## Model and result

- Model perovskite ABF$_3$: spins $S$ on the B sites, a simple cubic lattice of spacing $a$; $T=0$, $N\to\infty$ spins.
- Bonds counted once, spins dimensionless. Coupling $J>0$ in the $xy$ plane, $\eta J$ along $z$; staggered field energy $h\ge 0$, with $\epsilon_i=\pm1$ on the two sublattices:

$$H=\sum_{\langle ij\rangle}J_{ij}\,\mathbf S_i\cdot\mathbf S_j-h\sum_i\epsilon_iS_i^z$$

- Define $J_0=(4+2\eta)J$, $\lambda=1+h/(J_0S)$ and

$$\gamma_k=\frac{\cos k_xa+\cos k_ya+\eta\cos k_za}{2+\eta}$$

Holstein–Primakoff bosons to quadratic order give the constant $-NJ_0S^2/2-NhS$ and, for each of the $N/2$ wavevectors,

$$H_k=J_0S\left[\lambda(a_k^\dagger a_k+b_{-k}^\dagger b_{-k})+\gamma_k(a_kb_{-k}+\text{h.c.})\right]$$

A Bogoliubov rotation gives its ground energy $J_0S(\sqrt{\lambda^2-\gamma_k^2}-\lambda)$. Its $\lambda$-derivative, divided by $J_0S$, is the occupation of both modes together. Half of it, averaged over $k$, is the spin reduction $\Delta S=S-|\langle S^z\rangle|$:

$$\Delta S=\tfrac12\left[\left\langle\frac{\lambda}{\sqrt{\lambda^2-\gamma^2}}\right\rangle-1\right]$$

$$\frac{E_0}{N}=-\frac{J_0S}{2}\left[(2\lambda-1)S+\lambda-\left\langle\sqrt{\lambda^2-\gamma^2}\right\rangle\right]$$

For $h\to0^+$: $E_0/N=-\tfrac12J_0S(S+\xi)$, with $\xi=1-\langle\sqrt{1-\gamma^2}\rangle$.

## Question

Start from $S=1$, $\eta=1$, $h\to0^+$. How do $\Delta S$ and $E_0$ respond if, one at a time,

1. every coupling is multiplied by 1.1;
2. $S$ becomes $5/2$;
3. $\eta$ drops to 0.1, then to 0;
4. a staggered field $h=$ 0.05 $J_0S$ is applied?

## Reasoning

1. $J$ factors out of $H$. The state and $\Delta S$ stay; $E_0$ scales with $J$.
2. $\Delta S$ contains no $S$, so $\Delta S/S$ falls to $2/5$ of its value. The zero-point energy $-3JS\xi$ per spin grows by $5/2$.
3. $\gamma$ at $\eta=1$ is the mean of the three $\gamma$'s with the weak axis along $x$, $y$ or $z$. Both $1/\sqrt{1-\gamma^2}$ and $-\sqrt{1-\gamma^2}$ are convex, so by Jensen's inequality unequal bonds raise $\Delta S$ and $\xi$. Size estimate: the lowest term of $\Delta S$ is $\langle\gamma^2\rangle/4$, with
$$\langle\gamma^2\rangle=\frac{2+\eta^2}{2(2+\eta)^2},$$
which grows by a factor 1.37 at $\eta=$ 0.1. In $E_0$, the smaller $J_0$ opposes the larger $\xi$; the numbers decide.
4. Expand $\Delta S$ in powers of $\gamma^2/\lambda^2$: all terms are positive and each shrinks by at least $\lambda^{-2}$. So $\Delta S$ falls below 0.907 of its start value. Since $\partial(E_0/N)/\partial h=-(S-\Delta S)<0$, $E_0$ falls.

## Calculation

Energies are in units of the original $J$.

| Case | $\Delta S$ | $\Delta S/S$ | $E_0/(NJ)$ |
|---|---|---|---|
| start | 0.0784 | 0.0784 | −3.291 |
| 1: larger $J$ | 0.0784 | 0.0784 | −3.621 |
| 2: $S=5/2$ | 0.0784 | 0.0313 | −19.48 |
| 3: $\eta=$ 0.1 | 0.126 | 0.126 | −2.391 |
| 3: $\eta=0$ | 0.197 | 0.197 | −2.316 |
| 4: field | 0.0605 | 0.0605 | −3.571 |

- Change 3 multiplies $\Delta S$ by 1.61 at $\eta=$ 0.1 and by 2.51 for decoupled layers. $E_0$ rises: the loss of $J_0$ outweighs the gain in $\xi$.
- Change 4 multiplies $\Delta S$ by 0.772, below the bound.

The spin reduction hardly changes near $\eta=1$ but climbs ever more steeply as the coupling along $z$ vanishes, toward the value 0.197 of decoupled layers. Plotted is $\Delta S$ against $\eta$ for $h\to0^+$; the curve holds for any $S$ and $J$.

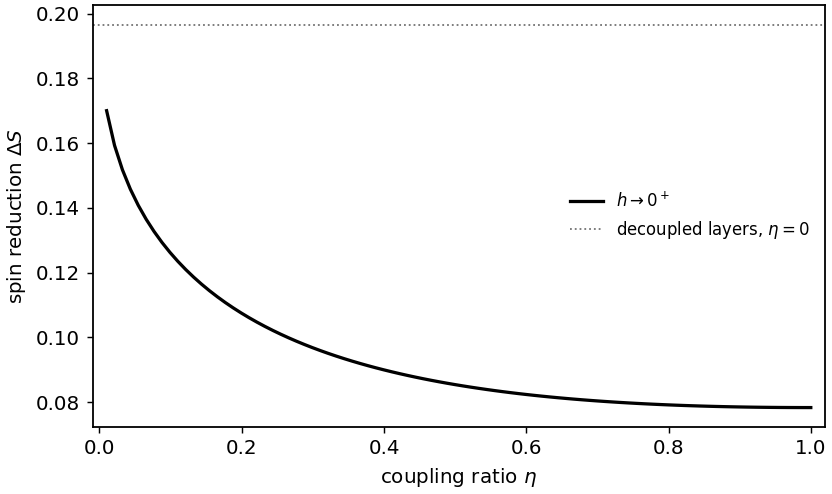

